Dear colleague,

The second-derivative couplings of the Born–Huang expansion are fixed by the first-derivative couplings, provided that you know the latter between all electronic states. I derive this relation below, work out what it becomes when some states are left out, and evaluate it for a three-state model of a trimer of the Na₃ type.

## Premises and conventions

I collect the Cartesian coordinates of the nuclei into one vector $\mathbf R$ with components $R_\mu$, after multiplying those of a nucleus of mass $M_A$ by $\sqrt{M_A/M}$, where $M$ is a reference mass. The nonrelativistic Hamiltonian is then

$$H=-\frac{\hbar^2}{2M}\nabla^2+H_e(\mathbf R). \tag{1}$$

The Hermitian operator $H_e$ contains the electronic kinetic energy and all potential energy, and I take it to be differentiable in $\mathbf R$. The gradient $\nabla$ acts on $\mathbf R$ at fixed electronic coordinates. Brackets denote the inner product over the electronic variables, which does not depend on $\mathbf R$. I ask you to grant three premises on an open region $\Omega$ of nuclear configurations.

**Orthonormality.** The adiabatic states satisfy

$$H_e|\phi_j\rangle=V_j(\mathbf R)|\phi_j\rangle,\qquad \langle\phi_i|\phi_j\rangle=\delta_{ij}. \tag{2}$$

**Smoothness.** The states, including their phases, are twice continuously differentiable in $\mathbf R$ as vectors of the electronic space. Points of degeneracy at which this fails are excluded from $\Omega$. If there are infinitely many states, I also assume that expansions in them can be differentiated twice term by term.

**Completeness.** The states form a discrete set that spans the electronic space:

$$\sum_k|\phi_k\rangle\langle\phi_k|=1. \tag{3}$$

I define the first-derivative coupling, the second-derivative coupling and an auxiliary matrix by

$$\mathbf F_{ij}=\langle\phi_i|\nabla\phi_j\rangle,\qquad G_{ij}=\langle\phi_i|\nabla^2\phi_j\rangle,\qquad \Gamma_{ij}=\sum_\mu\langle\partial_\mu\phi_i|\partial_\mu\phi_j\rangle, \tag{4}$$

with $\partial_\mu=\partial/\partial R_\mu$. No mass, sign or factor of $\hbar$ is absorbed into them. Each $\mathbf F_{ij}$ is a vector in nuclear space with components $F^\mu_{ij}$, and $|\mathbf F_{ij}|^2=\mathbf F_{ij}^*\cdot\mathbf F_{ij}$. The product $\mathbf F\cdot\mathbf F$ is both a matrix product and a scalar product, with elements $\sum_k\mathbf F_{ik}\cdot\mathbf F_{kj}$. In $\nabla\cdot\mathbf F$ the derivative acts on $\mathbf F$ and on nothing to its right. I call the states real if their components in a fixed electronic basis are real.

## Where the couplings enter

Completeness lets us write the total wave function as the Born–Huang expansion $\Psi=\sum_j\chi_j(\mathbf R)\,\phi_j$. The product rule gives, for each term,

$$\nabla^2(\chi_j\phi_j)=(\nabla^2\chi_j)\,\phi_j+2\,\nabla\chi_j\cdot\nabla\phi_j+\chi_j\,\nabla^2\phi_j .$$

Insert this into $H\Psi=E\Psi$ and project on $\langle\phi_i|$. By (2) and (4), the nuclear functions obey

$$-\frac{\hbar^2}{2M}\Big[\nabla^2\chi_i+\sum_j\big(2\,\mathbf F_{ij}\cdot\nabla\chi_j+G_{ij}\chi_j\big)\Big]+V_i\chi_i=E\chi_i. \tag{5}$$

Thus $\mathbf F$ multiplies the gradients of the nuclear functions, while $G$ multiplies the functions themselves.

## The derivation

**Step 1: differentiate the orthonormality condition.** The overlap $\langle\phi_i|\phi_j\rangle$ is constant on $\Omega$, so its gradient vanishes:

$$\langle\nabla\phi_i|\phi_j\rangle+\langle\phi_i|\nabla\phi_j\rangle=0 .$$

The first term is the complex conjugate of $\langle\phi_j|\nabla\phi_i\rangle$. Hence

$$\langle\nabla\phi_i|\phi_j\rangle=\mathbf F_{ji}^*=-\mathbf F_{ij}. \tag{6}$$

Every component of $\mathbf F$ is therefore an anti-Hermitian matrix, and its diagonal elements have no real part. For real states $\mathbf F$ is real and antisymmetric, so that $\mathbf F_{ii}=0$.

**Step 2: take the divergence of the coupling.** Smoothness allows us to differentiate $F^\mu_{ij}$ once more. The derivative acts on the bra and on the ket:

$$\partial_\mu F^\mu_{ij}=\langle\partial_\mu\phi_i|\partial_\mu\phi_j\rangle+\langle\phi_i|\partial_\mu^2\phi_j\rangle .$$

Summed over $\mu$, the two terms on the right are $\Gamma_{ij}$ and $G_{ij}$, and so

$$G_{ij}=\nabla\cdot\mathbf F_{ij}-\Gamma_{ij}. \tag{7}$$

This step has made no use of completeness. You may apply (7) to a pair of states without knowing any of the others.

**Step 3: insert the resolution of the identity.** Place (3) between the bra and the ket of $\Gamma_{ij}$. The resulting sum converges by Parseval's theorem, because each $\partial_\mu\phi_j$ has a finite norm. With (6) for the first factor,

$$\Gamma_{ij}=\sum_k\langle\nabla\phi_i|\phi_k\rangle\cdot\langle\phi_k|\nabla\phi_j\rangle=\sum_k\mathbf F_{ki}^*\cdot\mathbf F_{kj}=-\sum_k\mathbf F_{ik}\cdot\mathbf F_{kj}. \tag{8}$$

**Step 4: combine the two results.** The minus sign in (8) cancels the one in (7):

$$\boxed{\,G=\nabla\cdot\mathbf F+\mathbf F\cdot\mathbf F\,},\qquad G_{ij}=\nabla\cdot\mathbf F_{ij}+\sum_k\mathbf F_{ik}\cdot\mathbf F_{kj}. \tag{9}$$

This is the relation I promised you. It holds on $\Omega$ for real or complex states, with $k$ running over the complete set. The eigenvalue equation in (2) did not enter the four steps, so (9) holds for any smooth, complete, orthonormal electronic basis.

## What follows from it

**The symmetry of $G$.** By (6) the matrix $\nabla\cdot\mathbf F$ is anti-Hermitian, and by its definition $\Gamma=-\mathbf F\cdot\mathbf F$ is Hermitian. The two terms of (9) are thus the anti-Hermitian and Hermitian parts of $G$:

$$G-G^\dagger=2\,\nabla\cdot\mathbf F,\qquad G+G^\dagger=2\,\mathbf F\cdot\mathbf F. \tag{10}$$

For real states, half the difference of $G_{ij}$ and $G_{ji}$ gives you the divergence of $\mathbf F_{ij}$. For $i\ne j$, half their sum gives you the coupling through all the other states, since the terms $k=i$ and $k=j$ vanish.

**The diagonal elements.** Setting $j=i$ in (7) and (8) gives $G_{ii}=\nabla\cdot\mathbf F_{ii}-\sum_k|\mathbf F_{ik}|^2$. For real states $\mathbf F_{ii}$ vanishes throughout $\Omega$, and so does its divergence. Therefore

$$G_{ii}=-\sum_{k\ne i}|\mathbf F_{ik}|^2\le0\qquad\text{(real states)}. \tag{11}$$

If you keep a single real state $i$ in the expansion, (5) becomes a Schrödinger equation with the potential $V_i+\delta V_i$, where

$$\delta V_i=-\frac{\hbar^2}{2M}G_{ii}=\frac{\hbar^2}{2M}\sum_{k\ne i}|\mathbf F_{ik}|^2. \tag{12}$$

This is the diagonal Born–Oppenheimer correction. Being a sum of squares, it cannot lower the surface.

To connect it with the energy gaps, differentiate the eigenvalue equation in (2) and project on $\langle\phi_i|$ with $i\ne j$. You obtain $\langle\phi_i|\nabla H_e|\phi_j\rangle+V_i\mathbf F_{ij}=V_j\mathbf F_{ij}$, so that for $V_i\ne V_j$

$$\mathbf F_{ij}=\frac{\langle\phi_i|\nabla H_e|\phi_j\rangle}{V_j-V_i}. \tag{13}$$

Each state $k$ that is not degenerate with $i$ thus contributes to (12) in proportion to a squared matrix element of the force, divided by the squared gap.

**The nuclear equation.** Arrange the $\chi_j$ in a column $\chi$ and the $V_j$ in a diagonal matrix $V$. The product rule gives

$$(\nabla+\mathbf F)\cdot(\nabla+\mathbf F)\chi=\nabla^2\chi+2\,\mathbf F\cdot\nabla\chi+(\nabla\cdot\mathbf F+\mathbf F\cdot\mathbf F)\chi .$$

By (9) the last bracket is $G$, and (5) takes the form

$$-\frac{\hbar^2}{2M}(\nabla+\mathbf F)^2\chi+V\chi=E\chi. \tag{14}$$

The surfaces and the first-derivative couplings therefore determine the nuclear equation on $\Omega$.

**Hermiticity.** Take nuclear functions that vanish outside a bounded, closed part of $\Omega$. Integration by parts, together with (6), gives the adjoint of the first coupling term in (5):

$$(2\,\mathbf F\cdot\nabla)^\dagger=2\,\mathbf F\cdot\nabla+2\,\nabla\cdot\mathbf F .$$

By (10), $G^\dagger=G-2\,\nabla\cdot\mathbf F$. The extra terms cancel in the sum, so $2\,\mathbf F\cdot\nabla+G$ is Hermitian. If you kept $\mathbf F$ and discarded $G$, your nuclear Hamiltonian would lose its Hermiticity unless $\nabla\cdot\mathbf F=0$.

## Keeping a subset of the states

Suppose that you retain a finite set $P$ of states, and write $\mathbf F^P$, $G^P$ and $V^P$ for the corresponding blocks of the matrices. Equation (7) is unchanged, but the sum in (8) splits into a retained and an omitted part. For $i$ and $j$ in $P$, I call the omitted part

$$\Lambda_{ij}=\sum_{k\notin P}\mathbf F_{ki}^*\cdot\mathbf F_{kj}=\sum_\mu\langle\partial_\mu\phi_i|Q|\partial_\mu\phi_j\rangle, \tag{15}$$

where $Q=1-\sum_{k\in P}|\phi_k\rangle\langle\phi_k|$ projects on the omitted states. The relation becomes

$$G^P=\nabla\cdot\mathbf F^P+\mathbf F^P\cdot\mathbf F^P-\Lambda. \tag{16}$$

For any complex numbers $c_j$,

$$\sum_{i,j\in P}c_i^*\Lambda_{ij}c_j=\sum_{k\notin P}\Big|\sum_{j\in P}c_j\mathbf F_{kj}\Big|^2\ge0 ,$$

so $\Lambda$ is positive semidefinite. Its trace is the sum of $|\mathbf F_{kj}|^2$ over all omitted $k$ and retained $j$. Hence $\Lambda=0$ is equivalent to the vanishing of every coupling between the retained and the omitted states. That is the condition under which you may use (9) within $P$ as it stands. In general, restricting the expansion to $P$ turns (14) into

$$-\frac{\hbar^2}{2M}(\nabla+\mathbf F^P)^2\chi+\Big(V^P+\frac{\hbar^2}{2M}\Lambda\Big)\chi=E\chi ,$$

in which the omitted states leave a positive semidefinite addition to the potential matrix.

## A three-state trimer with two mixing angles

Consider three identical atoms of mass $M$ near an equilateral triangle. I keep the two components $x=\rho\cos\theta$ and $y=\rho\sin\theta$ of the degenerate in-plane distortion and leave breathing, rotation and translation out of the model. The coordinates are normalised so that $\rho^2$ is the sum of the squared atomic displacements. Then (1) applies, with

$$\nabla^2=\partial_\rho^2+\frac1\rho\,\partial_\rho+\frac1{\rho^2}\,\partial_\theta^2 .$$

The electronic space of the model is spanned by three orthonormal states that do not depend on $x$ and $y$. Two of them, $|e_x\rangle$ and $|e_y\rangle$, form a degenerate pair transforming like $x$ and $y$. The third, $|a\rangle$, is totally symmetric and lies higher by $\Delta>0$ at the equilateral geometry. I assume a common force constant $K>0$, a linear pseudo-Jahn–Teller coupling $\lambda>0$ between $|a\rangle$ and the pair, and no Jahn–Teller coupling within the pair. In the order $e_x,e_y,a$,

$$H_e=\tfrac12K\rho^2\,\mathbb 1+\begin{pmatrix}0&0&\lambda x\\0&0&\lambda y\\\lambda x&\lambda y&\Delta\end{pmatrix}. \tag{17}$$

**The adiabatic states.** The first mixing angle is the pseudorotation angle $\theta$ itself. Define

$$|u\rangle=\cos\theta\,|e_x\rangle+\sin\theta\,|e_y\rangle,\qquad |v\rangle=-\sin\theta\,|e_x\rangle+\cos\theta\,|e_y\rangle .$$

The state $|v\rangle$ is decoupled, while $|u\rangle$ couples to $|a\rangle$ with the matrix element $\lambda\rho$. A second rotation, by an angle $\beta$, gives

$$|\phi_1\rangle=\cos\beta\,|u\rangle-\sin\beta\,|a\rangle,\qquad|\phi_2\rangle=|v\rangle,\qquad|\phi_3\rangle=\sin\beta\,|u\rangle+\cos\beta\,|a\rangle. \tag{18}$$

The remaining off-diagonal element is $\langle\phi_1|H_e|\phi_3\rangle=\lambda\rho\cos2\beta-\tfrac12\Delta\sin2\beta$. It vanishes for

$$\cos2\beta=\frac{\Delta}{W},\qquad\sin2\beta=\frac{2\lambda\rho}{W},\qquad W=\sqrt{\Delta^2+4\lambda^2\rho^2}, \tag{19}$$

with $0\le\beta<\pi/4$. The surfaces are

$$V_1=\tfrac12K\rho^2+\tfrac12(\Delta-W),\qquad V_2=\tfrac12K\rho^2,\qquad V_3=\tfrac12K\rho^2+\tfrac12(\Delta+W). \tag{20}$$

The lower two touch at $\rho=0$. For $\rho>0$ the states (18) are real, single-valued, smooth and complete in the model space, so all three premises hold when $\Omega$ is the plane without its origin.

Let a prime denote $d/d\rho$. Differentiating $\tan2\beta=2\lambda\rho/\Delta$ and using (19), I find

$$\beta'=\frac{\lambda\Delta}{W^2}=\frac{\sin4\beta}{4\rho},\qquad\nabla^2\beta=\frac1\rho(\rho\beta')'=\frac{\sin8\beta}{8\rho^2}. \tag{21}$$

**The first-derivative couplings.** Since $\partial_\theta u=v$ and $\partial_\theta v=-u$, with $u=\cos\beta\,\phi_1+\sin\beta\,\phi_3$, the derivatives of the states are

$$\begin{aligned}\partial_\rho\phi_1&=-\beta'\phi_3,&\partial_\theta\phi_1&=\cos\beta\,\phi_2,\\\partial_\rho\phi_2&=0,&\partial_\theta\phi_2&=-\cos\beta\,\phi_1-\sin\beta\,\phi_3,\\\partial_\rho\phi_3&=\beta'\phi_1,&\partial_\theta\phi_3&=\sin\beta\,\phi_2.\end{aligned} \tag{22}$$

With the radial and angular unit vectors $\hat{\boldsymbol\rho}$ and $\hat{\boldsymbol\theta}$, the gradient is $\hat{\boldsymbol\rho}\,\partial_\rho+\hat{\boldsymbol\theta}\,\rho^{-1}\partial_\theta$. You can then read off

$$\mathbf F_{12}=-\frac{\cos\beta}{\rho}\,\hat{\boldsymbol\theta},\qquad\mathbf F_{13}=\beta'\,\hat{\boldsymbol\rho},\qquad\mathbf F_{23}=\frac{\sin\beta}{\rho}\,\hat{\boldsymbol\theta}, \tag{23}$$

and antisymmetry supplies the other elements. The signs belong to the choice (18): reversing the sign of one state reverses the off-diagonal elements in its row and column of both $\mathbf F$ and $G$.

**The second-derivative couplings from the relation.** The fields $\mathbf F_{12}$ and $\mathbf F_{23}$ point along $\hat{\boldsymbol\theta}$ with magnitudes independent of $\theta$, so they have no divergence. The remaining one has $\nabla\cdot\mathbf F_{13}=\nabla^2\beta$.

In $\mathbf F\cdot\mathbf F$, the 12 element is $\mathbf F_{13}\cdot\mathbf F_{32}$ and the 23 element is $\mathbf F_{21}\cdot\mathbf F_{13}$. Both vanish because $\hat{\boldsymbol\rho}\cdot\hat{\boldsymbol\theta}=0$. The 13 and 31 elements both equal $\mathbf F_{12}\cdot\mathbf F_{23}=-\sin\beta\cos\beta/\rho^2$, and the diagonal follows from (11). Equation (9) thus gives

$$G=\begin{pmatrix}-\beta'^2-\dfrac{\cos^2\beta}{\rho^2}&0&\nabla^2\beta-\dfrac{\sin\beta\cos\beta}{\rho^2}\\0&-\dfrac1{\rho^2}&0\\-\nabla^2\beta-\dfrac{\sin\beta\cos\beta}{\rho^2}&0&-\beta'^2-\dfrac{\sin^2\beta}{\rho^2}\end{pmatrix}. \tag{24}$$

**The same couplings from their definition.** Differentiating (22) once more and assembling the polar Laplacian gives

$$\begin{aligned}\nabla^2\phi_1&=-\beta'^2\phi_1-(\nabla^2\beta)\,\phi_3-\frac{\cos\beta}{\rho^2}\,u,\\\nabla^2\phi_2&=-\frac1{\rho^2}\,\phi_2,\\\nabla^2\phi_3&=-\beta'^2\phi_3+(\nabla^2\beta)\,\phi_1-\frac{\sin\beta}{\rho^2}\,u.\end{aligned}$$

Project these on the three states, using $\langle\phi_1|u\rangle=\cos\beta$, $\langle\phi_2|u\rangle=0$ and $\langle\phi_3|u\rangle=\sin\beta$. You recover all nine elements of (24).

**Omitting the upper state.** For $P=\{1,2\}$, equations (15) and (23) give

$$\Lambda_{11}=\beta'^2,\qquad\Lambda_{22}=\frac{\sin^2\beta}{\rho^2},\qquad\Lambda_{12}=\Lambda_{21}=0. \tag{25}$$

The retained block has no divergence, and $\mathbf F^P\cdot\mathbf F^P$ is $-\cos^2\beta/\rho^2$ times the unit matrix. Subtracting $\Lambda$ restores the upper left block of (24), as (16) requires.

## Numerical illustration

For a trimer of the Na₃ type I take the atomic mass $M$ = 23 amu as given. I assume the round model parameters $K$ = 0.6 eV/Å², $\lambda$ = 0.3 eV/Å and $\Delta$ = 0.1 eV, so the numbers below are properties of the model.

I evaluate the couplings at the minimum of the lowest surface. From (20), $V_1'=\rho\,(K-2\lambda^2/W)$. Our parameters satisfy $2\lambda^2>K\Delta$, so the slope changes from negative to positive on a circle where

$$W_0=\frac{2\lambda^2}{K},\qquad\rho_0=\frac{\sqrt{W_0^2-\Delta^2}}{2\lambda}.$$

Its radius is $\rho_0$ = 0.471 Å, and the second mixing angle there is $\beta$ = 35.3°. States 2 and 3 lie 0.100 eV and 0.300 eV above state 1. By (23), the angular components of $\mathbf F_{12}$ and $\mathbf F_{23}$ are -1.732 Å⁻¹ and 1.225 Å⁻¹, and the radial component of $\mathbf F_{13}$ is 0.333 Å⁻¹. The nonzero elements of $G$, which are the same all round the circle, are made up as follows.

| Element $ij$ | $\nabla\cdot\mathbf F_{ij}$ (Å⁻²) | $(\mathbf F\cdot\mathbf F)_{ij}$ (Å⁻²) | $G_{ij}$ (Å⁻²) |
|---|---|---|---|
| 11 | 0 | -3.111 | -3.111 |
| 22 | 0 | -4.500 | -4.500 |
| 33 | 0 | -1.611 | -1.611 |
| 13 | -0.550 | -2.121 | -2.671 |
| 31 | 0.550 | -2.121 | -1.571 |

In the last two rows the product term, which passes through state 2, is larger in magnitude than the divergence. Consequently $G_{13}$ and $G_{31}$ have the same sign, although $\mathbf F_{13}$ and $\mathbf F_{31}$ are opposite.

You can check the first row without using $\mathbf F$. Diagonalise (17) numerically at $(x,y)=(\rho_0,0)$ and at the four points displaced by $\pm h$ along $x$ and along $y$. Choose the signs of the lowest eigenvectors so that their four overlaps $s_n$ with the central one are positive. The central-difference form of $\langle\phi_1|\nabla^2\phi_1\rangle$ is then $h^{-2}\sum_n(s_n-1)$. For $h$ = 0.001 Å it gives -3.111 Å⁻², in agreement with the table.

With $\hbar^2/2M$ = 0.0909 meV Å², the diagonal corrections (12) are $\delta V_1$ = 0.283 meV, $\delta V_2$ = 0.409 meV and $\delta V_3$ = 0.146 meV. Had you applied (9) to the two lower states alone, you would have found 0.273 meV for each of them. You would then have missed 3.57 % of the correction to the lowest surface and 33.3 % of the correction to the middle one. The missing energies, 0.0101 meV and 0.136 meV, are the terms $\hbar^2\Lambda_{11}/2M$ and $\hbar^2\Lambda_{22}/2M$ that (25) assigns to the omitted third state.

The distortion $\rho$ is varied in the figure, which compares the three corrections (12) with the two-state value $\hbar^2\cos^2\beta/2M\rho^2$ at fixed $M$ = 23 amu, $\lambda$ = 0.3 eV/Å and $\Delta$ = 0.1 eV. Towards the degeneracy at $\rho=0$, both $\delta V_1$ and $\delta V_2$ approach the two-state value and diverge as $1/\rho^2$, while $\delta V_3$ stays finite. At large $\rho$, where $\beta$ tends to $\pi/4$, you can see that the two-state value still follows $\delta V_1$ closely but falls towards half of $\delta V_2$.

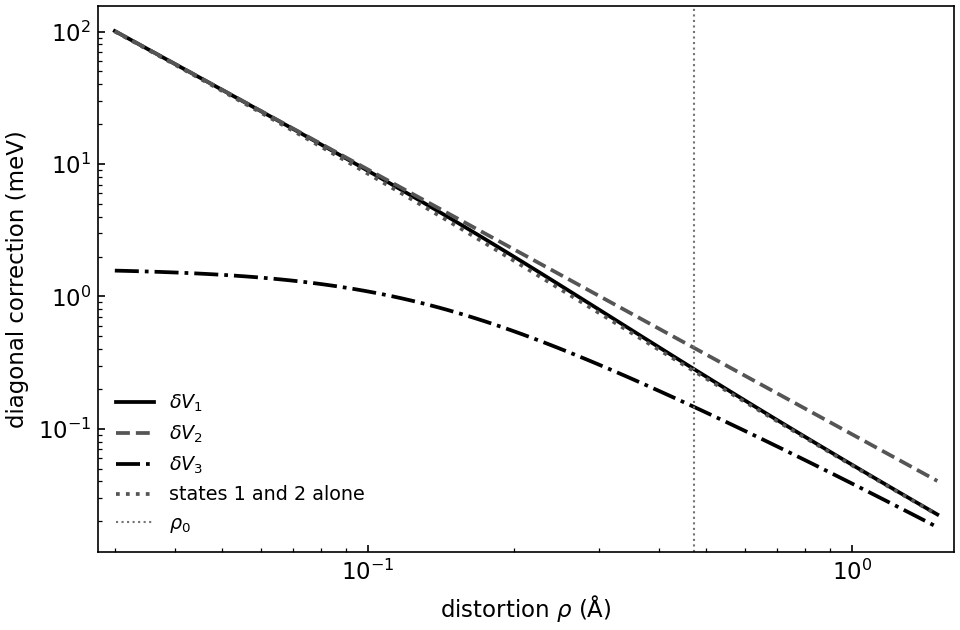

